Dear colleague,

When you specify the transmission of an attenuating phase shifter, you fix one combination of its optical constants, whatever its thickness turns out to be. With interface reflections neglected, a film of complex index $n+ik$ that delays light of wavelength $\lambda$ by half a wave relative to air has the thickness and intensity transmission

$$d_\pi=\frac{\lambda}{2(n-1)},\qquad T_\pi=\exp\!\left(-\frac{2\pi k}{n-1}\right),$$

so that $T_\pi$ fixes the ratio $k/(n-1)$. I derive this below from Maxwell's equations. I keep the reflections at first, so that you can see which factor is dropped and can calculate it for your own film.

## 1. Premises and conventions

**P1. Light.** A monochromatic plane wave of vacuum wavelength $\lambda$ travels along $+z$, normal to the mask, and arrives from the substrate side. Fields carry the time factor $e^{-i\omega t}$, and the vacuum wavenumber is $q=\omega/c=2\pi/\lambda$.

**P2. Media.** All media are linear, isotropic, homogeneous and nonmagnetic, with flat, abrupt boundaries. The substrate fills $z<0$ and has a real index $n_s\ge 1$. The film fills $0<z<d$ and has the index $N=n+ik$, with $n>1$ and $k\ge 0$, both taken at the wavelength $\lambda$. Air, with its index set to 1, fills $z>d$, and no light arrives from that side.

**P3. Reference.** In a clear opening the film is replaced by air and the substrate is not etched. The covered region and the opening receive the same incident wave, and each is treated as laterally infinite.

**P4. Single pass.** The reflections at the two faces of the film are neglected. Section 3 identifies the factor that this premise replaces by 1. I use P4 in Sections 4 and 5 and lift it in Section 6.

Let $t$ be the complex field that leaves the film at $z=d$, and let $t_c$ be the field in the clear opening in the same plane. The shifter is described by their ratio,

$$\tau=\frac{t}{t_c}=\sqrt{T_f}\;e^{i\phi_f}. \tag{1}$$

The subscript $f$ marks the full values, with reflections kept; $T$ and $\phi$ without it will denote the single-pass values. Transmission is thus measured relative to the clear opening. The phase is followed continuously from zero at $d=0$, and it is not reduced modulo $2\pi$. Since the field varies as $e^{i(\phi_f-\omega t)}$, a positive phase is a delay. By a half-wave film I mean one whose phase is $\pi$.

## 2. The wave inside the film

Take the electric field $E(z)$ along $x$ and the magnetic field $H(z)$ along $y$. In a medium of relative permittivity $N^2$, Faraday's law and the Ampère–Maxwell law read

$$\frac{dE}{dz}=i\omega\mu_0H,\qquad \frac{dH}{dz}=i\omega\varepsilon_0N^2E. \tag{2}$$

Differentiate the first equation, insert the second and use $\mu_0\varepsilon_0=1/c^2$. This gives

$$\frac{d^2E}{dz^2}+q^2N^2E=0, \tag{3}$$

whose independent solutions are $e^{iqNz}$ and $e^{-iqNz}$. The first is the forward wave, and it separates into a phase and a decay:

$$e^{iqNz}=e^{iqnz}\,e^{-qkz}. \tag{4}$$

For this wave the first of equations (2) gives $H=NE/(\mu_0c)$. The time-averaged energy flux is therefore

$$S=\tfrac12\,\mathrm{Re}\,(EH^*)=\frac{n\,|E|^2}{2\mu_0c}\;\propto\; e^{-2qkz}.$$

With our time factor, a positive $k$ thus means absorption. The amplitude decays at the rate $qk$ and the intensity at twice that rate, $2qk=4\pi k/\lambda$. The two fields compared in (1) are both forward waves in air, so their fluxes carry the same prefactor, and $T_f=|\tau|^2$ is indeed a ratio of intensities.

## 3. The field behind the film and behind the opening

Give the incident wave unit amplitude at $z=0$. By P1 and P2 the field in the three regions is

$$E=\begin{cases}e^{iqn_sz}+r\,e^{-iqn_sz}, & z<0,\\ A\,e^{iqNz}+B\,e^{-iqNz}, & 0<z<d,\\ t\,e^{iq(z-d)}, & z>d.\end{cases}$$

The tangential fields $E$ and $H$ are continuous at each boundary, and by (2) this means that $E$ and $dE/dz$ are continuous. Write $p=e^{iqNd}$ for the factor gained in one crossing of the film. At $z=d$ the two conditions are

$$Ap+\frac{B}{p}=t,\qquad N\left(Ap-\frac{B}{p}\right)=t.$$

Dividing the second by $N$, then adding and subtracting, we obtain

$$A=\frac{N+1}{2N}\,\frac{t}{p},\qquad B=\frac{N-1}{2N}\,t\,p. \tag{5}$$

At $z=0$ the conditions are

$$1+r=A+B,\qquad n_s(1-r)=N(A-B).$$

Multiply the first by $n_s$ and add the second. The reflected amplitude $r$ drops out and leaves

$$2n_s=(N+n_s)A-(N-n_s)B.$$

Insert (5) and solve for $t$:

$$t=\frac{4n_sN\,p}{(N+n_s)(N+1)-(N-n_s)(N-1)\,p^2}. \tag{6}$$

No step leading to (6) used $n>1$, so we may set $N=1$ in it to describe the clear opening of P3:

$$t_c=\frac{2n_s}{n_s+1}\,e^{iqd}. \tag{7}$$

The factor $e^{iqd}$ is the phase gathered in the layer of air that takes the place of the film.

To form the ratio, introduce the amplitude reflection coefficients for a wave that meets the substrate or the air from inside the film, together with their product:

$$r_s=\frac{N-n_s}{N+n_s},\qquad r_a=\frac{N-1}{N+1},\qquad g=r_sr_a. \tag{8}$$

The denominator of (6) is then $(N+n_s)(N+1)(1-gp^2)$, and division by (7) gives

$$\tau=\frac{2N(n_s+1)}{(N+n_s)(N+1)}\;\frac{e^{iq(N-1)d}}{1-gp^2}.$$

Multiplying out shows that $(N+n_s)(N+1)-(N-n_s)(N-1)=2N(n_s+1)$. The first fraction is therefore $1-g$, and we arrive at

$$\tau=\Phi\;e^{iq(N-1)d},\qquad \Phi=\frac{1-g}{1-gp^2}. \tag{9}$$

Equation (9) follows from P1 to P3. Its exponential compares one crossing of the film with one crossing of the same thickness of air, and the factor $\Phi$ holds the whole effect of the interfaces.

For any positive real $a$ we have $|N+a|^2-|N-a|^2=4na>0$, so $|r_s|<1$, $|r_a|<1$ and $|g|<1$. Since also $|p|^2=e^{-2qkd}\le1$, the geometric series

$$\Phi=(1-g)\left(1+gp^2+g^2p^4+\dots\right)$$

converges. Each factor $gp^2$ is one round trip in the film, made of two reflections and two crossings. The prefactor $1-g$ is the amplitude transmitted through the two faces of the film, divided by that transmitted through the bare substrate surface. Neglecting the reflections means putting $g=0$, which removes both effects at once. Premise P4 is therefore the replacement of $\Phi$ by 1.

## 4. The rule

Under P4, equation (9) becomes

$$\tau=e^{iq(n-1)d}\,e^{-qkd}.$$

Its argument and its squared modulus are the single-pass phase and transmission:

$$\phi=\frac{2\pi(n-1)\,d}{\lambda},\qquad T=\exp\!\left(-\frac{4\pi k\,d}{\lambda}\right). \tag{10}$$

The phase contains $n-1$ because the reference wave also advances in phase across the distance $d$. The transmission contains $k$ with nothing subtracted because the air does not absorb.

Now require $\phi=\pi$. Since $n>1$, the phase increases linearly with $d$, and the condition has the single solution

$$\boxed{\,d_\pi=\frac{\lambda}{2(n-1)}\,} \tag{11}$$

Insert this thickness into the exponent of $T$:

$$\frac{4\pi k\,d_\pi}{\lambda}=\frac{4\pi k}{\lambda}\cdot\frac{\lambda}{2(n-1)}=\frac{2\pi k}{n-1}.$$

The thickness and the explicit wavelength have both cancelled, and the transmission of the half-wave film is

$$\boxed{\,T_\pi=\exp\!\left(-\frac{2\pi k}{n-1}\right)} \tag{12}$$

The wavelength still enters through the values of $n$ and $k$. Call their combination $\rho=k/(n-1)$. The right side of (12) falls monotonically from 1 toward 0 as $\rho$ grows from zero, so every target $0<T_\pi\le1$ corresponds to one ratio:

$$\boxed{\,\rho=\frac{k}{n-1}=\frac{1}{2\pi}\ln\frac{1}{T_\pi}\,} \tag{13}$$

This condition is sufficient as well as necessary. Choose any $n>1$, take $k=\rho(n-1)$ with $\rho$ from (13), and give the film the thickness (11). Equations (10) then return the phase $\pi$ and the target transmission. The range of validity of (11) to (13) is that of P1 to P4.

## 5. What the rule implies for your films

**One line of optical constants.** In the plane of $n$ and $k$, the films that meet a given target lie on the straight line $k=\rho(n-1)$, which starts from the point of air, $n=1$, $k=0$. Moving outward along the line increases $n-1$ and $k$ by a common factor and reduces $d_\pi$ by that factor. If your process sets a largest thickness $d_{\max}$, equation (11) restricts you to the part of the line with $n\ge1+\lambda/(2d_{\max})$.

**Thickness cannot repair the ratio.** Eliminating $d$ between the two equations (10) gives, at any thickness,

$$T=e^{-2\rho\phi},\qquad \tau=e^{(i-\rho)\phi}. \tag{14}$$

As an absorbing film grows, $\tau$ moves inward from 1 along a logarithmic spiral whose shape is set by $\rho$. The thickness selects a point on that spiral, and the spiral first meets the negative real axis at $\tau=-e^{-\pi\rho}=-\sqrt{T_\pi}$. A film with the wrong ratio can therefore be brought to the phase $\pi$ or to the target transmission by a change of thickness, but not to both.

The later crossings of the negative axis lie at $\phi=(2m+1)\pi$, with $m=1,2,\dots$. They reverse the sign of the field too, but they have the thickness $(2m+1)d_\pi$ and the transmission $T_\pi^{\,2m+1}$. This is why the definition of a half-wave film had to fix the phase itself, and not its value modulo $2\pi$.

**A test film of any thickness.** Suppose you know $T$ and $\phi$ for a film of unknown, nonzero thickness. Equation (14) gives the ratio, and (12) then gives the transmission that the same material has as a half-wave film:

$$\rho=\frac{\ln(1/T)}{2\phi},\qquad T_\pi=T^{\,\pi/\phi}. \tag{15}$$

To reach the half-wave condition you multiply the thickness of the test film by $\pi/\phi$.

**Thickness errors.** Let the film have the right constants and the thickness $d=d_\pi(1+\epsilon)$. Both $\phi$ and $\ln T$ are proportional to $d$, so

$$\phi=\pi(1+\epsilon),\qquad T=T_\pi^{\,1+\epsilon}. \tag{16}$$

A phase tolerance $\pm\Delta\phi$, in radians, thus permits the thickness error

$$\Delta d=d_\pi\,\frac{\Delta\phi}{\pi}. \tag{17}$$

The relative tolerance $\Delta d/d_\pi$ is the same for all films on the line, and the absolute tolerance shrinks as $n$ grows.

**Errors in the constants.** Let the ratio be $\rho(1+\eta)$ in place of $\rho$, and let the thickness be readjusted to keep the phase at $\pi$. By (12) the transmission becomes $T_\pi^{\,1+\eta}$. For $k>0$, logarithmic differentiation of $\rho=k/(n-1)$ gives, to first order in the changes $\delta n$ and $\delta k$,

$$\eta=\frac{\delta k}{k}-\frac{\delta n}{n-1},\qquad \frac{\delta T_\pi}{T_\pi}=\eta\,\ln T_\pi. \tag{18}$$

Equal relative changes of $k$ and of $n-1$ cancel, because they move the film along its line.

## 6. The factor that was dropped

Now lift P4 and return to (9). Both $1-g$ and $1-gp^2$ have positive real parts, since $|g|<1$ and $|p|\le1$. With principal logarithms we can therefore define two real numbers $u$ and $v$ by

$$u+iv=\ln(1-g)-\ln(1-gp^2), \tag{19}$$

so that $\Phi=e^{u+iv}$. This expression is continuous in $d$ and vanishes at $d=0$, where $p=1$, so it agrees with the phase convention of (1). Equation (9) then gives

$$\phi_f=\phi+v,\qquad T_f=T\,e^{2u}. \tag{20}$$

For a complex number $w$ with $|w|<1$, the power series of the logarithm and the triangle inequality give

$$|\ln(1-w)|\le\sum_{j=1}^{\infty}\frac{|w|^j}{j}=-\ln(1-|w|).$$

Apply this to each term of (19), and note that $|p|^2$ equals the single-pass transmission $T$. The result is

$$\sqrt{u^2+v^2}\le b,\qquad b=-\ln(1-|g|)-\ln(1-|g|\,T). \tag{21}$$

The single-pass phase is thus in error by at most $b$ radians, and the logarithm of the single-pass transmission by at most $2b$.

Because $|r_s|<1$ and $|N+1|>2$, we also have $|g|<\tfrac12(n-1)\sqrt{1+\rho^2}$. Hence $b$ tends to zero as $n$ approaches 1 at fixed $\rho$. The rule (12) is the limit of the full solution at the end of the line where the film approaches air and $d_\pi$ grows without bound.

For a film of finite contrast, equations (20) tell you how to correct the design. The requirement $\phi_f=\pi$ means $\phi=\pi-v$. By (14), the requirement that $T_f$ equal a target $T_*$ then means $\ln T_*=-2\rho(\pi-v)+2u$. Solving these for the thickness and the ratio gives

$$d=\frac{\lambda}{2(n-1)}\left(1-\frac{v}{\pi}\right),\qquad \frac{k}{n-1}=\frac{\ln(1/T_*)+2u}{2(\pi-v)}. \tag{22}$$

For $u=v=0$ these are (11) and (13). Otherwise they are implicit equations, because $u$ and $v$ depend on $k$ and $d$ as well as on $n$ and $n_s$.

## 7. Illustration: a chromium-based shifter of 8 percent at 365 nm

Take a half-wave shifter with a target transmission of 8 percent at $\lambda$ = 365 nm. Its field relative to the opening is $\tau=-\sqrt{T_\pi}$, of magnitude 0.283. Equation (13) requires

$k/(n-1)$ = 0.402,

and this number needs no property of the film beyond P1 to P4.

To go further I represent the chromium-based film by a model with an assumed real index $n$ = 2.4, on a substrate with an assumed index $n_s$ = 1.5. The results that depend on these two values belong to the model and are not data on a chromium compound. The ratio then calls for $k$ = 0.563, and (11) gives $d_\pi$ = 130.4 nm.

Allow a phase tolerance of ±2 degrees. By (17) the thickness may be off by ±1.45 nm. By (16) the transmission then runs from 8.23 percent at the thin limit to 7.78 percent at the thick limit. If instead the ratio comes out 5.0 percent too high and you readjust the thickness to restore the phase, the transmission is 7.05 percent.

Now restore the reflections for the nominal film. Equation (8) gives $|g|$ = 0.118, and the bound (21) is $b$ = 0.135. Equation (19) gives $u$ = −0.0932 and $v$ = −0.0857, so that $\sqrt{u^2+v^2}$ = 0.127, within the bound. Both are negative: in this model the interfaces lower the transmission and reduce the phase delay, to the values in the second row of the table.

Compare the transmission $T_\pi$ of the rule with the full value $T_f$ along the line $k=\rho(n-1)$, plotted for $\rho$ = 0.402 and $n_s$ = 1.5, with each film at its thickness $d_\pi$. The rule gives 8 percent everywhere, and $T_f$ tends to this value as $n$ approaches 1. As $n$ grows, $T_f$ first rises slightly above the target and then falls ever further below it, passing through 6.64 percent at the model film.

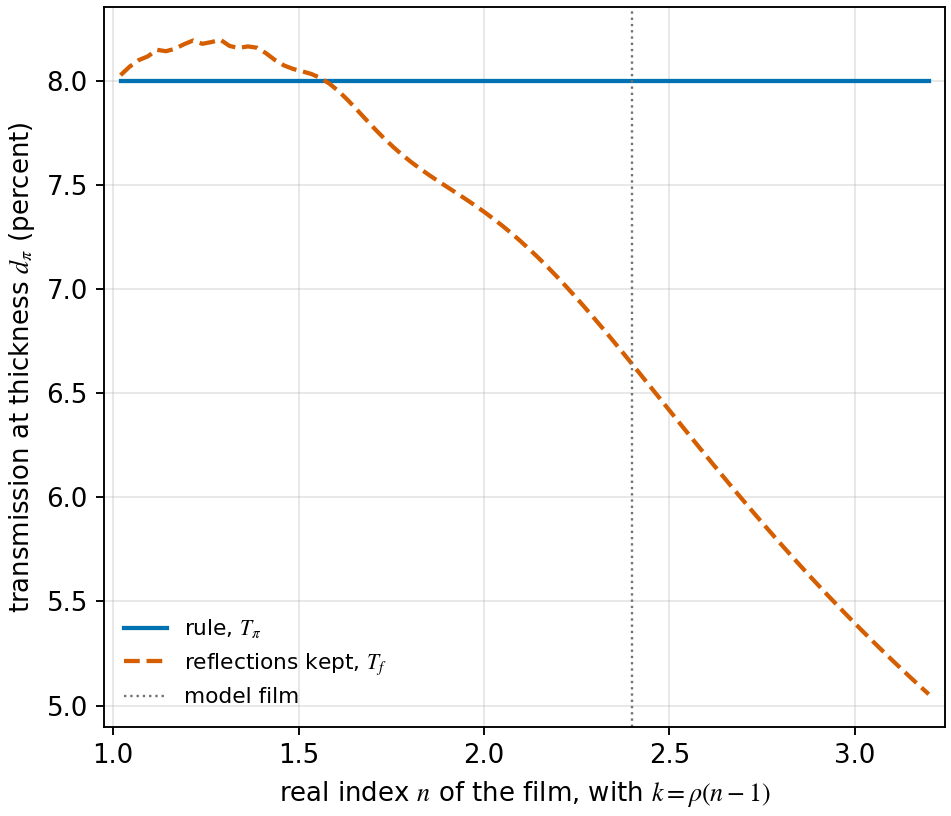

To recover the target I solve (22) at fixed $n$ and $n_s$ by substitution. I start from the values of the rule, evaluate $u$ and $v$ from (19), obtain a new $d$ and $k$ from (22), and carry out five such steps. Inserting the outcome into (20) returns the target phase and transmission, as the third row shows.

| Case | $k$ | $d$ (nm) | $k/(n-1)$ | Phase (degrees) | Transmission (percent) |
|---|---|---|---|---|---|
| Rule, single pass | 0.563 | 130.4 | 0.402 | 180.0 | 8 |
| Same film, reflections kept | 0.563 | 130.4 | 0.402 | 175.1 | 6.64 |
| Corrected film, reflections kept | 0.510 | 133.6 | 0.364 | 180.0 | 8.00 |

The rule thus asks you for a film with $k/(n-1)$ = 0.402. With its interfaces included, the model film meets the same specification with a ratio 9.5 percent lower and a thickness 3.3 nm greater.

With best regards